# Static tunnelling and the ADK cycle average: limits and scaling

## Scaling

Use atomic units and nonrelativistic dipole coupling $Fz$. One electron is bound by $I_p=\kappa^2/2$ in a fixed central potential with tail $-Z/r$. Its level has quantum numbers $l$, $m\ge0$ and no $l$-degeneracy. Measuring lengths in $1/\kappa$ and rates in $\kappa^2$ leaves, besides the core's shape,

$$n^*=Z/\kappa,\qquad f=F/\kappa^3,\qquad \gamma=\omega\kappa/F,$$

with $\omega$ the laser frequency. For hydrogen-like 1s, $\kappa=Z$, so $w(Z,F)=Z^2w(1,F/Z^3)$.

## Weak static field, $f\ll1$

In scaled units $\psi\to Cr^{n^*-1}e^{-r}Y_{lm}$. With $\xi=r+z$, $\eta=r-z$, escape runs along $\eta\gg\xi$, where $\sin\theta\simeq2\sqrt{\xi/\eta}$. Integrating $|\psi|^2$ over the transverse area $\eta\,d\xi\,d\varphi/2$ gives

$$N=\tfrac12C^2B\,(\eta/2)^pe^{-\eta},\quad p=2n^*-m-1,\quad B=\frac{(2l+1)(l+m)!}{2^m\,m!\,(l-m)!}.$$

In the Coulomb tail the Schrödinger equation separates in $\xi$, $\eta$ and $\varphi$. For the nodeless $\xi$ channel, dropping $\eta^{-2}$ terms, the WKB decay constant obeys $q^2=(1-f\eta)/4-p/(2\eta)$. To first order in $p$, for $1\ll\eta\ll f^{-1/2}$,

$$2\int_\eta^{1/f}q\,d\eta'\simeq a-\eta-p\ln\frac4{f\eta},\qquad a=\frac2{3f}.$$

In the flux $Ne^{-2\int q}$, $\eta$ cancels. Restoring $\kappa$,

$$\boxed{w_0=C^2B\,\frac{\kappa^2}2\left(\frac{2\kappa^3}F\right)^{2n^*-m-1}e^{-2\kappa^3/3F}}$$

Hydrogen 1s has $C=2$, $B=p=1$, so $w_0=(4/F)e^{-2/3F}$.

## First correction for hydrogen

Set $E=-k^2/2$, $g=F/k^3$, $x=k\xi$, $y=k\eta$ and $\psi=v(x)u(y)/\sqrt\pi$, with $u(0)=v(0)=1$. Then

$$u''+u'/y+\left(b/y-\tfrac14+gy/4\right)u=0.$$

The function $v$ follows from $g\to-g$, and $b(g)+b(-g)=1/k$. Expand $u'/u=L_0+gL_1+g^2L_2$ at fixed $\zeta=gy$, with $s=\sqrt{1-\zeta}$. Regularity at $\zeta=0$ fixes $b=\frac12-\frac g2-\frac98g^2$, and

$$L_0=-\frac s2,\quad L_1=\frac1{4s^2}+\frac1{2s(1+s)},\quad sL_2=\frac5{16s^4}+\frac1{2s^3}+\frac1{4s^2}+\frac1{4(1+s)^2}.$$

The outgoing flux is $w=2y|u|^2\,\mathrm{Im}(u'/u)\int v^2dx$, continued around $s=0$ to $s\to-i\infty$. The norm is even in $g$, and $L_0$, $L_1$ reproduce $w_0$. Three first-order factors remain:

- $k\simeq1+9F^2/4$ in $e^{-2/3g}$ gives $1-9F/2$.
- $\exp(2g\int_0^\infty L_2\,d\zeta)$ gives $1-35F/12$.
- $v^2\simeq e^{-x}[1-g(x+x^2/4)]$ integrates to $1-3F/2$.

Hence

$$w=w_0\left[1-\tfrac{107}{12}F+O(F^2)\right].$$

## Strong field

The correction term reaches unity at $F=0.112$. For $p>0$, with zero-field $\kappa$ and $p$, the maximum of $q^2$ is $\frac14-\sqrt{pf/2}$. The barrier closes at $f=1/(8p)$, which is $F=1/8$ for hydrogen.

## Cycle average

Let the rate follow a linearly polarized field $F\cos\omega t$. Substituting $|\sec\omega t|=\cosh\sigma$ and expanding about $\sigma=0$,

$$R=\frac{\bar w_0}{w_0}=\frac2\pi\int_0^\infty\cosh^{p-1}\!\sigma\;e^{-a(\cosh\sigma-1)}d\sigma\simeq\sqrt{\frac{3F}{\pi\kappa^3}}\left[1+\frac{3(4p-5)}{16}f\right].$$

The square root is the Ammosov–Delone–Krainov (ADK) factor. For hydrogen, $R=(2/\pi)e^aK_0(a)$, with $K_0$ the modified Bessel function. Including the static correction,

$$\bar w\simeq4\sqrt{\frac3{\pi F}}\;e^{-2/3F}\left(1-\frac{437}{48}F\right).$$

## Frequency

Omit the Coulomb force. An electron emerging at rest at the crest has $\dot z^2=-(F/\omega)^2\sinh^2\tau$ at imaginary time $t=i\tau/\omega$, starting from $\dot z^2=-\kappa^2$. The exponent $a$ becomes

$$G=\frac{\kappa^2}\omega\int_0^{\operatorname{arsinh}\gamma}\left(1-\frac{\sinh^2\tau}{\gamma^2}\right)d\tau\simeq\begin{cases}a\,(1-\gamma^2/10),&\gamma\ll1,\\[2pt](\kappa^2/\omega)\left(\ln2\gamma-\frac12\right),&\gamma\gg1.\end{cases}$$

Near $\gamma=1$, $e^{-G}$ crosses from tunnelling to the multiphoton power $F^{2I_p/\omega}$. The quasi-static average requires $a\gamma^2/10\ll1$, that is $\omega\ll\omega_c=\kappa^2\sqrt{15f^3}$, or wavelengths $\lambda\gg\lambda_c=2\pi c/\omega_c$.

The exponent stays close to its static value up to $\gamma\approx1$, where $G/a=0.92$, and then falls along the multiphoton form. The ratio $G/a$ depends on $\gamma$ alone and is plotted with its two limits, $1-\gamma^2/10$ and $(3/2\gamma)(\ln2\gamma-\frac12)$, each cut off at zero. Because $a\gg1$ in a weak field, even a small drop of $G/a$ raises $e^{-G}$ appreciably above $e^{-a}$.

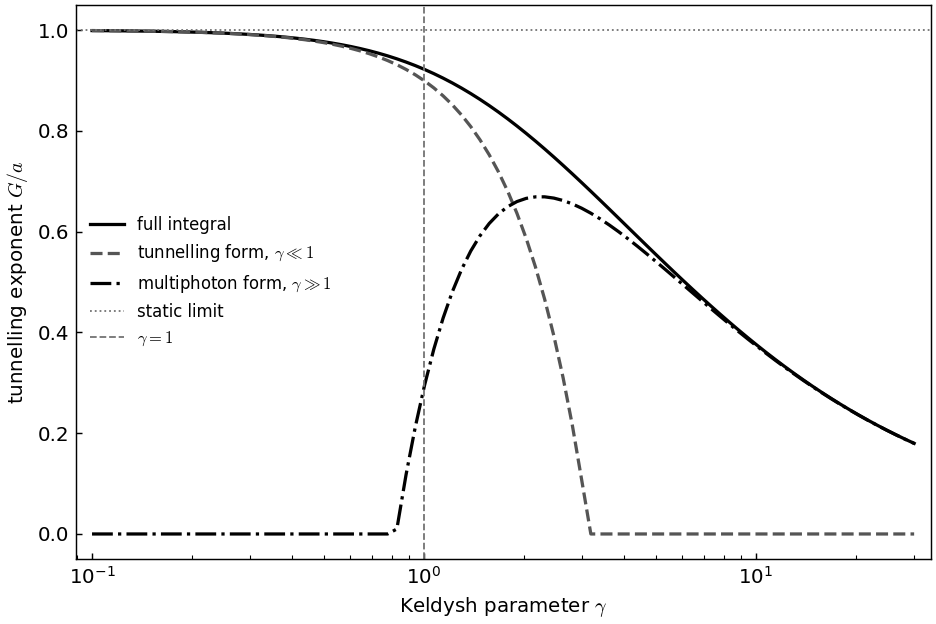

## Numbers for hydrogen

| $F$ (a.u.) | $w_0$ (s⁻¹) | $107F/12$ | $R$ | $Rw_0$ (s⁻¹) | $\lambda_c$ (nm) |
|---|---|---|---|---|---|
| 0.03 | 1.23 × 10⁹ | 0.27 | 0.168 | 2.07 × 10⁸ | 2260 |
| 0.04 | 2.39 × 10¹¹ | 0.36 | 0.194 | 4.63 × 10¹⁰ | 1470 |
| 0.05 | 5.36 × 10¹² | 0.45 | 0.217 | 1.16 × 10¹² | 1050 |
| 0.06 | 4.12 × 10¹³ | 0.54 | 0.237 | 9.75 × 10¹² | 800 |

All four fields lie below barrier closure. Doubling the field across this range multiplies $w_0$ by 3.35 × 10⁴. The static correction exceeds one quarter throughout and is 47.6 times the averaging correction $3F/16$.